\section*{Premises and conventions}

I want the blur that acid diffusion puts on the latent image when the acid is also being neutralised. The resist carries a pattern of long parallel lines. I let $x$ run across the lines and take the acid to be uniform along the lines and through the film thickness, with no acid flux through the film's two faces. The acid concentration is then a function $h(x,t)$ of one coordinate and of the bake time $t$, which runs from $0$ to $T$.

My premises are these.
\begin{enumerate}
\item Exposure is over when the bake starts. It leaves an acid image $h_0(x)$ with $0\le h_0(x)\le h_{\max}$, continuous except possibly at isolated jumps.
\item The acid diffuses with a constant coefficient $D>0$ and is lost at the first-order rate $k_L>0$. Both are independent of $x$, of $t$ and of the progress of deprotection.
\item Deprotection is first order in the acid and first order in the protected groups. It does not consume acid, and the protected groups do not move.
\item The pattern is so extended that I may use the whole $x$ axis, and I take the solution that stays bounded.
\end{enumerate}

The second premise gives the acid balance
\begin{equation}
\frac{\partial h}{\partial t}=D\,\frac{\partial^2 h}{\partial x^2}-k_L h,\qquad h(x,0)=h_0(x).
\label{pde}
\end{equation}
For Fourier transforms I use $\hat f(q)=\int_{-\infty}^{\infty}f(x)\,e^{-iqx}\,dx$. Here $q$ is an angular wave number, so a grating of pitch $p$ has $q=2\pi/p$.

\section*{Which quantity is being blurred}

Let $m(x,t)$ be the fraction of groups still protected, with $m(x,0)=1$. The third premise reads
\begin{equation}
\frac{\partial m}{\partial t}=-k_d\,h\,m ,
\end{equation}
where $k_d$ is the deprotection rate constant. At fixed $x$ I divide by $m$ and integrate over time:
\begin{equation}
-\ln m(x,T)=k_d\,A_T(x),\qquad A_T(x)=\int_0^T h(x,t)\,dt .
\label{dose}
\end{equation}
The acid history enters the deprotection through $A_T$ alone. I call $A_T$ the deprotection dose; its unit is concentration times time. The blur I need is therefore the map from $h_0$ to $A_T$, and this differs from the map from $h_0$ to the acid that remains at the end of the bake.

\section*{Splitting off the loss}

I set $h(x,t)=e^{-k_Lt}u(x,t)$. The time derivative is
\begin{equation}
\frac{\partial h}{\partial t}=e^{-k_Lt}\left(\frac{\partial u}{\partial t}-k_Lu\right).
\end{equation}
When I put this into \eqref{pde}, the term $-k_Lu$ appears on both sides and cancels. What remains is pure diffusion,
\begin{equation}
\frac{\partial u}{\partial t}=D\,\frac{\partial^2u}{\partial x^2},\qquad u(x,0)=h_0(x).
\end{equation}
Its point-source solution is the Gaussian
\begin{equation}
G_t(x)=\frac{1}{\sqrt{4\pi Dt}}\,e^{-x^2/(4Dt)} .
\end{equation}
To check this, I differentiate:
\begin{equation}
\frac{\partial G_t}{\partial t}=\left(\frac{x^2}{4Dt^2}-\frac{1}{2t}\right)G_t,\qquad
\frac{\partial^2G_t}{\partial x^2}=\left(\frac{x^2}{4D^2t^2}-\frac{1}{2Dt}\right)G_t .
\end{equation}
The first expression is $D$ times the second. The Gaussian has unit area at every $t>0$, and its width shrinks to zero as $t\to0$, so its convolution with $h_0$ tends to $h_0(x)$ at each point of continuity. Hence
\begin{equation}
h(x,t)=e^{-k_Lt}\int_{-\infty}^{\infty}G_t(x-x')\,h_0(x')\,dx' .
\label{hsol}
\end{equation}
Since $G_t$ is positive and has unit area, this also gives the bound
\begin{equation}
0\le h(x,t)\le h_{\max}\,e^{-k_Lt}.
\label{bound}
\end{equation}

\section*{The dose as a convolution}

I integrate \eqref{hsol} over the bake. The integrand is nowhere negative, so Tonelli's theorem lets me exchange the two integrals:
\begin{equation}
A_T(x)=\int_{-\infty}^{\infty}W_T(x-x')\,h_0(x')\,dx',\qquad
W_T(x)=\int_0^Te^{-k_Lt}\,G_t(x)\,dt .
\label{WT}
\end{equation}
The dose kernel $W_T$ is a sum of Gaussians of growing width, each weighted by the fraction of acid that has survived to that time.

By a long bake I mean the limit $T\to\infty$ at fixed $k_L$, that is, $k_LT\gg1$. The bound \eqref{bound} controls what a finite bake leaves out:
\begin{equation}
0\le A_\infty(x)-A_T(x)\le\int_T^\infty h_{\max}e^{-k_Lt}\,dt=\frac{h_{\max}}{k_L}\,e^{-k_LT}.
\end{equation}
The limit is thus reached uniformly in $x$. I now need $W_\infty$.

\section*{Doing the time integral}

With $t=s^2$ and $dt=2s\,ds$, the factor $1/\sqrt t$ in the Gaussian cancels against $s$:
\begin{equation}
W_\infty(x)=\frac{1}{\sqrt{\pi D}}\int_0^\infty\exp\left(-a^2s^2-\frac{b^2}{s^2}\right)ds,\qquad
a=\sqrt{k_L},\quad b=\frac{|x|}{2\sqrt D}.
\label{ab}
\end{equation}
I take $x\ne0$ first, so that $b>0$. Completing the square,
\begin{equation}
a^2s^2+\frac{b^2}{s^2}=\left(as-\frac bs\right)^2+2ab ,
\end{equation}
so the integral in \eqref{ab} is $e^{-2ab}J$ with
\begin{equation}
J=\int_0^\infty e^{-(as-b/s)^2}\,ds .
\end{equation}
The substitution $s\to b/(as)$ exchanges $as$ and $b/s$. This leaves the square unchanged, and the measure becomes $b\,ds/(as^2)$ once the limits are put back in order. So also
\begin{equation}
J=\int_0^\infty e^{-(as-b/s)^2}\,\frac{b}{as^2}\,ds .
\end{equation}
I add the two forms and pull out $1/a$:
\begin{equation}
2J=\frac1a\int_0^\infty e^{-(as-b/s)^2}\left(a+\frac{b}{s^2}\right)ds .
\end{equation}
The bracket is the derivative of $v=as-b/s$, and $v$ rises from $-\infty$ to $\infty$ as $s$ goes from $0$ to $\infty$. Therefore
\begin{equation}
2J=\frac1a\int_{-\infty}^{\infty}e^{-v^2}\,dv=\frac{\sqrt\pi}{a},\qquad J=\frac{\sqrt\pi}{2a}.
\end{equation}
At $x=0$ we have $b=0$, and $J$ is half a Gaussian integral with the same value, so the result covers every $x$.

Now I put $a$ and $b$ back. The exponent is $2ab=|x|\sqrt{k_L/D}$, which defines the length
\begin{equation}
L=\sqrt{\frac{D}{k_L}} .
\label{L}
\end{equation}
The prefactor is $1/(2\sqrt{Dk_L})$, and $\sqrt{Dk_L}=k_LL$. This gives
\begin{equation}
W_\infty(x)=\frac{1}{k_L}\,K(x),\qquad K(x)=\frac{1}{2L}\,e^{-|x|/L}.
\label{K}
\end{equation}
The long-bake dose is
\begin{equation}
A_\infty(x)=\frac{1}{k_L}\int_{-\infty}^{\infty}\frac{e^{-|x-x'|/L}}{2L}\,h_0(x')\,dx' .
\label{Ainf}
\end{equation}
The kernel $K$ has unit area, because $\int_0^\infty e^{-x/L}dx=L$ and there are two such halves. The factor $1/k_L$ carries the time unit: a uniform acid image $h_0$ gives the dose $h_0/k_L$, the initial concentration times the acid lifetime.

\section*{Reading the kernel}

The density of acid lifetimes under first-order loss is $k_Le^{-k_Lt}$. By \eqref{WT} and \eqref{K},
\begin{equation}
K(x)=\int_0^\infty k_Le^{-k_Lt}\,G_t(x)\,dt ,
\end{equation}
so $K$ is also the distribution of the displacement of an acid molecule at the moment of its neutralisation. Its variance follows in two ways. From the exponential form,
\begin{equation}
\int_{-\infty}^{\infty}x^2K(x)\,dx=\frac1L\int_0^\infty x^2e^{-x/L}\,dx=2L^2 .
\end{equation}
From the mixture, I average the Gaussian variance $2Dt$ over the lifetimes, whose mean is $1/k_L$, and get $2D/k_L=2L^2$ again. The root-mean-square displacement is $\sqrt2\,L$.

As a second check on \eqref{Ainf}, I recover the differential equation that the dose must obey. I split the integral at $x'=x$ and write
\begin{equation}
P(x)=\int_{-\infty}^{x}e^{-(x-x')/L}h_0(x')\,dx',\qquad
Q(x)=\int_x^\infty e^{-(x'-x)/L}h_0(x')\,dx' ,
\end{equation}
so that $A_\infty=(P+Q)/(2k_LL)$. Where $h_0$ is continuous, $P'=h_0-P/L$ and $Q'=Q/L-h_0$. In the first derivative of the dose the terms in $h_0$ cancel:
\begin{equation}
A_\infty'=\frac{Q-P}{2k_LL^2}.
\end{equation}
In the second derivative they add:
\begin{equation}
A_\infty''=\frac{1}{2k_LL^2}\left(\frac{P+Q}{L}-2h_0\right)=\frac{A_\infty}{L^2}-\frac{h_0}{k_LL^2}.
\end{equation}
Multiplying by $D=k_LL^2$ and rearranging,
\begin{equation}
k_LA_\infty-D\,A_\infty''=h_0 .
\end{equation}
This is the balance \eqref{pde} integrated over all times, with no acid left at the end. The acid first present at a point equals the acid neutralised there plus the net amount that diffused away.

\section*{A sharp edge}

Let $h_0=H$ for $x<0$ and $h_0=0$ for $x>0$. For $x>0$ equation \eqref{Ainf} gives
\begin{equation}
A_\infty(x)=\frac{H}{k_L}\int_{-\infty}^{0}\frac{e^{-(x-x')/L}}{2L}\,dx'=\frac{H}{2k_L}\,e^{-x/L}.
\label{edge}
\end{equation}
For $x<0$, the unit area of $K$ and its symmetry give $A_\infty=(H/k_L)(1-\tfrac12e^{x/L})$. The two pieces meet at $x=0$ with the value $H/(2k_L)$ and the slope $-H/(2k_LL)$. The logarithmic slope of the dose at the edge thus has the magnitude $1/L$.

\section*{Modulation transfer}

I take a grating image of mean $H$ and modulation $C$,
\begin{equation}
h_0(x)=H\,(1+C\cos qx),\qquad 0<C\le1 .
\label{grating}
\end{equation}
Modulation means $(\max-\min)/(\max+\min)$, and the modulation transfer is the modulation of the dose divided by $C$. Since $K$ is even, the sine part of $\cos q(x-x')$ integrates to zero, and
\begin{equation}
\int_{-\infty}^{\infty}K(x')\cos q(x-x')\,dx'=\hat K(q)\cos qx .
\end{equation}
The transform is
\begin{equation}
\hat K(q)=\frac1L\int_0^\infty e^{-x/L}\cos qx\,dx
=\frac1L\,\mathrm{Re}\,\frac{1}{1/L-iq}
=\frac1L\,\frac{1/L}{1/L^2+q^2}.
\end{equation}
The long-bake dose is therefore
\begin{equation}
A_\infty(x)=\frac{H}{k_L}\left[1+C\,M_\infty(q)\cos qx\right],\qquad
M_\infty(q)=\frac{1}{1+q^2L^2}.
\label{Minf}
\end{equation}
The transfer falls to one half at $qL=1$, which is the pitch $p=2\pi L$.

\section*{What a finite bake changes}

When the neutralisation is slow, I have to ask whether the bake is long enough for \eqref{Minf}. The transform of $G_t$ is $e^{-Dq^2t}$, so \eqref{WT} gives
\begin{equation}
\hat W_T(q)=\int_0^Te^{-(k_L+Dq^2)t}\,dt=\frac{1-e^{-(k_L+Dq^2)T}}{k_L+Dq^2}.
\end{equation}
The transfer is $M_T(q)=\hat W_T(q)/\hat W_T(0)$. With $\tau=k_LT$ and $Dq^2=k_Lq^2L^2$,
\begin{equation}
M_T(q)=\frac{1}{1+q^2L^2}\;\frac{1-e^{-(1+q^2L^2)\tau}}{1-e^{-\tau}} .
\label{MT}
\end{equation}
The numerator of the second fraction lies between $1-e^{-\tau}$ and $1$. Hence
\begin{equation}
0\le\frac{M_T(q)}{M_\infty(q)}-1\le\frac{1}{e^{\tau}-1}
\label{excess}
\end{equation}
for every pitch. A finite bake keeps at least as much modulation as the long-bake formula says, because it cuts off the late contributions, whose factor $e^{-Dq^2t}$ is smallest.

The kernel itself also has a closed form. With $\alpha=|x|/(2\sqrt{DT})$ and $\beta=\sqrt{k_LT}$,
\begin{equation}
W_T(x)=\frac{1}{4k_LL}\left[e^{-|x|/L}\,\mathrm{erfc}(\alpha-\beta)-e^{|x|/L}\,\mathrm{erfc}(\alpha+\beta)\right].
\label{erfc}
\end{equation}
To prove it for $x\ne0$, I differentiate with respect to $T$. Because $2\alpha\beta=|x|/L$, both terms acquire the same factor $e^{-\alpha^2-\beta^2}$. The derivatives of $\alpha$ cancel and those of $\beta$ add:
\begin{equation}
\frac{\partial W_T}{\partial T}=\frac{1}{4k_LL}\,\frac{4}{\sqrt\pi}\,\frac{\sqrt{k_L}}{2\sqrt T}\,e^{-\alpha^2-\beta^2}
=\frac{e^{-k_LT}}{\sqrt{4\pi DT}}\,e^{-x^2/(4DT)} .
\end{equation}
The last step uses $\sqrt{k_L}\,L=\sqrt D$. This is the integrand of \eqref{WT} at $t=T$. As $T\to0$, both arguments in \eqref{erfc} go to $+\infty$ and the bracket vanishes, as it must; continuity then covers $x=0$. As $T\to\infty$, the first complementary error function tends to $2$ and the second to $0$, which returns \eqref{K}.

The opposite limit, $k_L\to0$ at fixed $D$ and $T$, follows from \eqref{MT}:
\begin{equation}
M_T(q)\to\frac{1-e^{-Dq^2T}}{Dq^2T}.
\label{noloss}
\end{equation}
Here $L$ diverges while the transfer stays finite, because the bake time now ends the spreading. So the exponential kernel needs $k_LT\gg1$, however small $k_L$ is by itself.

\section*{Numbers for an electron-beam resist}

I take a model electron-beam resist, exposed as a grating of pitch $p=40$ nm and baked for $T=120$ s. The assumed parameters are $D=1$ nm$^2$/s, $k_L=0.03$ s$^{-1}$, an initial acid modulation $C=0.8$ and a mean initial deprotection rate $k_dH=0.04$ s$^{-1}$. The results below belong to this model.

The acid lifetime is $1/k_L=33.3$ s, so the bake spans $\tau=3.60$ lifetimes. Equation \eqref{L} gives
\begin{equation}
L=\sqrt{D/k_L}=5.77\ \mathrm{nm},\qquad qL=\frac{2\pi L}{p}=0.907.
\end{equation}
The transfer is then
\begin{equation}
M_\infty=\frac{1}{1+q^2L^2}=0.549,\qquad M_T=0.563,
\end{equation}
from \eqref{Minf} and \eqref{MT}. The finite bake raises the transfer by 2.7\% of its long-bake value, within the limit of 2.8\% set by \eqref{excess}. Without any loss, the same $D$ and $T$ in \eqref{noloss} would give 0.320. In this model, neutralisation therefore preserves modulation in the dose.

As $k_L$ falls, the finite-bake transfer $M_T$ levels off at its loss-free value, whereas $M_\infty$ keeps falling towards zero. Both are plotted against $k_L$ with $p=40$ nm, $D=1$ nm$^2$/s and $T=120$ s held fixed. The two curves merge to the right of the vertical line $k_LT=1$, where the bake outlasts the acid lifetime.

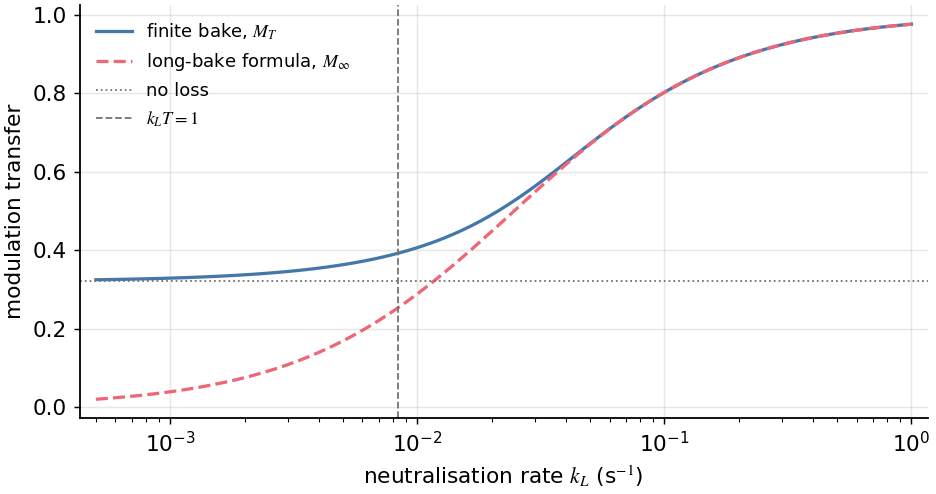

It also lowers the mean dose. Without loss the mean of $k_dA_T$ would be $k_dHT=4.80$; with loss it is
\begin{equation}
E=\frac{k_dH}{k_L}\left(1-e^{-\tau}\right)=1.30.
\end{equation}
The modulation of the dose is $CM_T=0.451$. By \eqref{dose}, the protected fraction left at the end of the bake is
\begin{equation}
m=e^{-E(1+CM_T)}=0.152\quad\text{and}\quad m=e^{-E(1-CM_T)}=0.490
\end{equation}
at the centres of the exposed lines and of the spaces between them, respectively.